# Infinite-slit smearing and Abel desmearing: limits and scaling

## Premises and dimensions

I take an isotropic sample that scatters once, with pinhole intensity $I(q)$. Here $q=(4\pi/\lambda)\sin\theta$, with wavelength $\lambda$ and scattering angle $2\theta$. I work in the small-angle approximation, in which the detector is a flat plane of scattering vectors. The beam is a line of zero width and uniform brightness, and the scan runs perpendicular to it through its centre. Each point of the line shifts the scattering vector by an amount $t$ along the line, with $|t|\le L$. Adding intensities gives

$$J_L(q)=2\int_0^L I\left(\sqrt{q^2+t^2}\right)dt,\qquad J(q)=\lim_{L\to\infty}J_L(q). \tag{1}$$

For the infinite slit I assume that $I$ is continuously differentiable for $q>0$, and that $I$ and $qI'$ fall at least as fast as $q^{-n}$ for some $n>1$.

Since $t$ is a wavenumber, $J$ has the dimension of $I$ divided by a length. If the sample has a single length $\ell$, so that $I=I_0f(q\ell)$, the substitution $s=t\ell$ gives

$$J=\frac{I_0}{\ell}\,g(q\ell),\qquad g(u)=2\int_0^\infty f\left(\sqrt{u^2+s^2}\right)ds.$$

The ratio $J/I$ is the effective length of slit that contributes at a given $q$. On a plateau at small $q$ it is of order $1/\ell$. For a power law, which contains no length, it must be proportional to $q$. A finite slit adds the dimensionless parameter $q/L$, and a scan that ends at $Q$ adds $q/Q$.

## The inversion

Differentiating (1) for the infinite slit shows that $J'(q)/q$ is the smeared form of $I'(q)/q$. I smear it a second time, with a variable $s$, and write $R^2=q^2+s^2+t^2$. Polar coordinates in the quadrant $s,t>0$ give

$$\int_0^\infty\frac{J'\left(\sqrt{q^2+s^2}\right)}{\sqrt{q^2+s^2}}\,ds=2\int_0^\infty\!\!\int_0^\infty\frac{I'(R)}{R}\,ds\,dt=\pi\int_q^\infty I'(R)\,dR=-\pi I(q).$$

This is the Abel inversion,

$$I(q)=-\frac1\pi\int_0^\infty\frac{J'\left(\sqrt{q^2+t^2}\right)}{\sqrt{q^2+t^2}}\,dt=-\frac1\pi\int_q^\infty\frac{J'(r)}{\sqrt{r^2-q^2}}\,dr. \tag{2}$$

Both (1) and (2) draw on wavenumbers at and above $q$. A constant added to $J$ drops out of (2). A constant $b$ added to $I$ contributes $2Lb$ to $J_L$ and has no infinite-slit limit.

## Power laws and the limits of the exponent

For $I=q^{-n}$ I put $t=q\tan\phi$, which turns (1) into a beta integral:

$$J=C_n\,q^{-(n-1)},\qquad C_n=2\int_0^{\pi/2}\cos^{n-2}\phi\,d\phi=\sqrt\pi\,\frac{\Gamma\left(\frac{n-1}{2}\right)}{\Gamma\left(\frac n2\right)},\qquad n>1. \tag{3}$$

In particular $C_2=\pi$, $C_3=2$ and $C_4=\pi/2$. Inserting (3) into (2) returns $q^{-n}$ multiplied by $(n-1)C_nC_{n+1}/2\pi$, and this factor equals 1 by the recurrence of the gamma function.

Expanding the gamma functions about $n=1$, and using Stirling's series for large $n$, I find

$$C_n=\frac{2}{n-1}+2\ln2+O(n-1),\qquad C_n=\sqrt{\frac{2\pi}{n}}\left[1+\frac{3}{4n}+O(n^{-2})\right].$$

The pole at $n=1$ comes from the far ends of the slit, where the integrand approaches $1/t$. At large $n$ the integrand narrows to a Gaussian in $t$ of standard deviation $q/\sqrt n$.

## Small q: the Guinier slope

Let $I$ be a smooth function of $q^2$ at the origin. I define two radii by $I=I_0(1-q^2R_g^2/3+\dots)$ and $J=J(0)(1-q^2R_J^2/3+\dots)$. The integrand of (1) expands as $I(t)+q^2I'(t)/2t$, so

$$R_J^2=-\frac32\,\frac{\int_0^\infty I'(t)\,t^{-1}\,dt}{\int_0^\infty I(t)\,dt}. \tag{4}$$

Thus $R_J$ depends on the whole curve, whereas $R_g$ is fixed by the curvature at the origin. If the curve is Gaussian at all $q$, the integrand factorises:

$$I=I_0e^{-q^2R_g^2/3}\quad\Rightarrow\quad J=\frac{\sqrt{3\pi}}{R_g}\,I_0e^{-q^2R_g^2/3}.$$

In this case smearing keeps the Guinier slope. For an example with a power-law tail, I apply (3) with $q^2$ replaced by $q^2+\xi^{-2}$, where $\xi$ is a correlation length:

$$I=\frac{I_0}{(1+q^2\xi^2)^{n/2}}\quad\Rightarrow\quad J=\frac{C_nI_0/\xi}{(1+q^2\xi^2)^{(n-1)/2}}. \tag{5}$$

Here $R_g^2=3n\xi^2/2$ and $R_J^2=3(n-1)\xi^2/2$, so $R_J^2/R_g^2=1-1/n$. For curves of the form (5), smearing thus lowers the Guinier slope by the fraction $1/n$, and the Gaussian result is their limit $n\to\infty$ at fixed $R_g$.

## A model silica aerogel

I model a silica aerogel, taken as a porous interlayer dielectric, with an assumed mass-fractal exponent of 2, an assumed cluster length $\xi$ = 50 nm and an assumed strut length $a$ = 1 nm. All numbers below belong to this model. Its assumed intensity is

$$I=\frac{I_0}{(1+q^2\xi^2)(1+q^2a^2)}=\frac{P}{A^2B^2}=K\left(\frac1{A^2}-\frac1{B^2}\right),$$

with $A^2=q^2+\xi^{-2}$, $B^2=q^2+a^{-2}$, $P=I_0/(\xi^2a^2)$ and $K=I_0/(\xi^2-a^2)$. Each partial fraction smears by (5) with $n=2$, so

$$J=\pi K\left(\frac1A-\frac1B\right)=\frac{\pi P}{AB(A+B)}. \tag{6}$$

The shape depends on $q\xi$ and $qa$, and for $a\ll\xi$ there are three regimes.

**Plateau, $q\xi\ll1$.** Expanding in $q^2$ gives $J(0)=\pi I_0/(\xi+a)$ and

$$R_g^2=3(\xi^2+a^2),\qquad R_J^2=\tfrac32(\xi^2+\xi a+a^2).$$

For $a\ll\xi$ the ratio is $R_J/R_g\simeq(1+a/2\xi)/\sqrt2$. At $a=\xi$ it is $\sqrt3/2$, in agreement with (5) for $n=4$. My parameters give $R_g$ = 86.6 nm and $R_J$ = 61.9 nm. Reading the smeared slope as if it were the pinhole slope underestimates the radius by 28.6 %.

**Fractal window, $1/\xi\ll q\ll1/a$.** The partial fractions give

$$I\simeq\frac{K}{q^2}\left[1-\frac1{(q\xi)^2}-(qa)^2\right],\qquad J\simeq\frac{\pi K}{q}\left[1-\frac1{2(q\xi)^2}-qa\right].$$

Smearing halves the correction from the cluster length, and it changes the correction from the strut length from second order to first.

The change of order extends to other fractal exponents $1<D<3$. Take $I=Kq^{-D}h(qa)$, with a cutoff function $0\le h\le1$ and $1-h(s)=O(s^2)$ at small $s$. I subtract the pure power law under the integral (1) and let $qa\to0$ in the remainder:

$$J\simeq C_DKq^{1-D}-2a^{D-1}K\int_0^\infty\frac{1-h(s)}{s^D}\,ds.$$

The integral converges at the origin because $D<3$, and at infinity because $D>1$. The relative correction is therefore of order $(qa)^{D-1}$, which vanishes more slowly than the pinhole correction $O(q^2a^2)$. For $D=2$ and $h=1/(1+s^2)$ the subtracted term is $\pi Ka$, as found above.

**Porod regime, $qa\gg1$.** With $\kappa^2=\xi^{-2}+a^{-2}$,

$$I\simeq\frac{P}{q^4}\left[1-\frac{\kappa^2}{q^2}\right],\qquad J\simeq\frac{\pi P}{2q^3}\left[1-\frac{3\kappa^2}{4q^2}\right]. \tag{7}$$

Here (3) applies term by term, and the factor $3/4$ is $C_6/C_4$.

## Crossovers and the apparent exponent

I define each crossover as the intersection of neighbouring leading asymptotes.

| Crossover | Pinhole | Infinite slit |
|---|---|---|
| Plateau to fractal | $(\xi^2-a^2)^{-1/2}$ = 0.0200 nm$^{-1}$ | $(\xi-a)^{-1}$ = 0.0204 nm$^{-1}$ |
| Fractal to Porod | $\sqrt{P/K}$ = 1.00 nm$^{-1}$ | $\sqrt{P/K}/\sqrt2$ = 0.707 nm$^{-1}$ |

The lower crossover rises by a relative amount $a/\xi$ to first order, and the upper one falls by a factor $\sqrt2$. The window spans a factor of 50.0 in $q$ before smearing and 34.6 after it.

Next I take the local exponents $\nu=-d\ln I/d\ln q$ and $\mu=-d\ln J/d\ln q$. With $x=q/A$ and $y=q/B$, differentiation gives

$$\nu=2x^2+2y^2,\qquad \mu=x^2+xy+y^2.$$

For a pure power law, (3) makes $\mu+1$ equal to $\nu$. In the model, $\nu=2$ at the geometric centre of the window, $q_0=(\xi a)^{-1/2}$. There $x^2+y^2=1$, so

$$\mu(q_0)+1=2+\frac{\sqrt{\xi a}}{\xi+a}\simeq2+\sqrt{\frac a\xi}\left(1-\frac a\xi\right). \tag{8}$$

Adding 1 to the smeared exponent at $q_0$ gives an apparent fractal exponent of 2.14 in place of 2. The bias decays as the square root of $a/\xi$. To bring it down to 0.05, equation (8) requires $\xi/a$ = 398.

The smeared curve has its nominal exponent $\mu=1$ at a lower wavenumber. To locate it I set $\epsilon=(a/\xi)^{2/3}$ and $qa=\epsilon z$, so that $(q\xi)^{-2}=\epsilon/z^2$. Then

$$\mu-1=\epsilon\left(z-\frac1{z^2}\right)+\epsilon^2\left(\frac1{z^4}-\frac1{2z}+z^2\right)+O(\epsilon^3).$$

The zero lies at $z\simeq1-\epsilon/2$, that is, at $q\simeq(\xi^2a)^{-1/3}(1-\epsilon/2)$. This estimate is 0.0710 nm$^{-1}$, and the numerical root is 0.0711 nm$^{-1}$.

## Long and short slits

For $I=q^{-n}$ and $q\ll L$, the part missing from the infinite integral is $2\int_L^\infty t^{-n}dt$ to leading order. For $q\gg L$ I expand the integrand in $t^2/q^2$ instead. The two limits are

$$J_L\simeq C_nq^{1-n}\left[1-\frac{2}{(n-1)C_n}\left(\frac qL\right)^{n-1}\right]\qquad(q\ll L),$$

$$J_L\simeq2Lq^{-n}\left[1-\frac{nL^2}{6q^2}\right]\qquad(q\gg L).$$

The leading terms cross at $q=2L/C_n$, where the exponent passes from $n-1$ back to the pinhole value $n$. To keep the missing fraction at 1 %, the first formula requires $L/q$ = 63.7 for $n=2$ and $L/q$ = 3.49 for $n=4$.

For the aerogel model the finite integral is elementary:

$$J_L=K\left[\frac2A\arctan\frac LA-\frac2B\arctan\frac LB\right].$$

When $L\gg B$ the missing part lies in the Porod tail, and expanding its integrand in $1/t^2$ gives

$$J-J_L\simeq\frac{2P}{3L^3}\left[1-\frac{3(A^2+B^2)}{5L^2}\right].$$

To leading order this is a constant in that range, where $q\ll L$. I take $L$ = 4 nm$^{-1}$, which places the slit crossover of the Porod asymptote at 5.09 nm$^{-1}$. The table lists the pinhole exponent, the apparent exponent for the infinite slit, and the fraction lost with the finite slit.

| $q$ (nm$^{-1}$) | $\nu$ | $\mu+1$ | $1-J_L/J$ (%) |
|---|---|---|---|
| 0.005 | 0.12 | 1.06 | 0.0067 |
| 0.02 | 1.00 | 1.51 | 0.0093 |
| 0.141 ($q_0$) | 2.00 | 2.14 | 0.053 |
| 0.5 | 2.40 | 2.65 | 0.28 |
| 1 | 3.00 | 3.21 | 1.0 |
| 3 | 3.80 | 3.85 | 11 |

At $q_0$ the finite slit changes the smeared exponent by 6.0 × 10⁻⁴, less than a hundredth of the bias in (8). Lengthening the slit therefore leaves that bias in place, whereas the inversion (2) removes it by restoring $I$.

The wavenumber $q$ runs from the plateau to beyond the slit crossover in the figure, which compares $\nu$ with the apparent exponents $\mu+1$ and $\mu_L+1$, where $\mu_L=-d\ln J_L/d\ln q$, for $\xi$ = 50 nm, $a$ = 1 nm and $L$ = 4 nm$^{-1}$. Both smeared curves lie above $\nu$ and nearly coincide in the fractal window, passing through 2.14 at $q_0$, where $\nu$ is 2. They separate in the Porod regime: $\mu+1$ joins $\nu$ at 4, while $\mu_L+1$ rises towards 5 as the finite slit returns to the pinhole slope beyond $q=2L/C_4$.

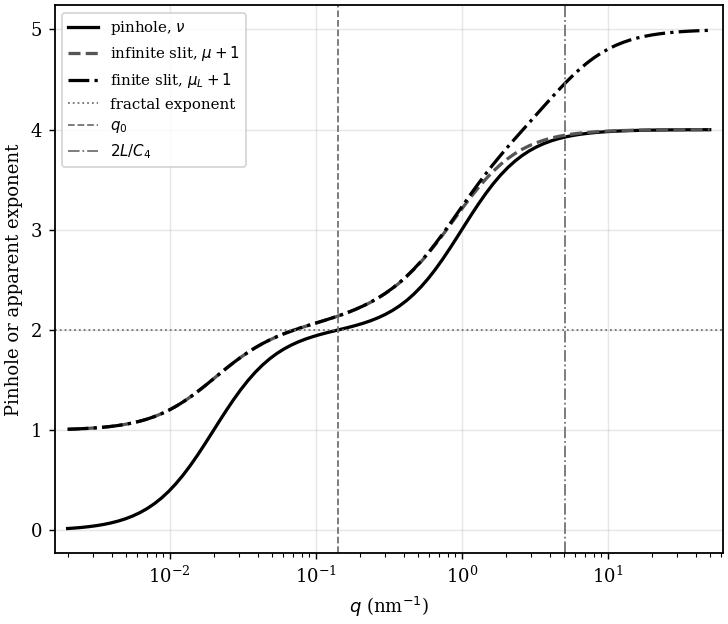

## Limits of the desmearing

**End of the scan.** Suppose I cut the last integral in (2) at $r=Q$, with $Q\gg\kappa$ and $Q\gg q$. From (7), $-J'(r)\simeq(3\pi P/2r^4)(1-5\kappa^2/4r^2)$, and the kernel expands as $r^{-1}(1+q^2/2r^2)$. Integrating their product from $Q$ to infinity shows that the recovered intensity is too low by

$$\Delta I\simeq\frac{3P}{8Q^4}\left[1+\frac{2q^2-5\kappa^2}{6Q^2}\right].$$

Within the Porod regime the leading relative error is thus $\tfrac38(q/Q)^4$. For $Q$ = 4 nm$^{-1}$ and $q$ = 1 nm$^{-1}$, the expansion gives $\Delta I/I$ = 0.284 %, and numerical integration with (6) gives 0.285 %.

**Ripple in the data.** Let $J$ carry an error $\eta\cos kq$ of period $\Lambda=2\pi/k$. The integral in (2) still converges, and the Mehler–Sonine representation of the Bessel function $\mathcal J_0$ gives

$$\delta I=\frac{\eta k}{\pi}\int_q^\infty\frac{\sin kr}{\sqrt{r^2-q^2}}\,dr=\frac{\eta k}{2}\,\mathcal J_0(kq).$$

For $kq\ll1$ this is $(\eta k/2)(1-k^2q^2/4)$, an offset that vanishes as the ripple becomes slow. Beyond the crossover at $kq$ of order 1 it oscillates, with envelope $\eta\sqrt{k/2\pi q}=\eta/\sqrt{\Lambda q}$ for $kq\gg1$. In that regime the relative error amplitude of $I$ is that of $J$ multiplied by

$$G=\frac{J/I}{\sqrt{\Lambda q}}.$$

For a power law $G=C_n\sqrt{q/\Lambda}$, and for the aerogel model I use $J/I=\pi AB/(A+B)$. A ripple of period $\Lambda$ = 0.01 nm$^{-1}$ has $kq_0$ = 88.9 and is amplified at the centre of the window by $G$ = 10.5. Halving its period multiplies this gain by $\sqrt2$.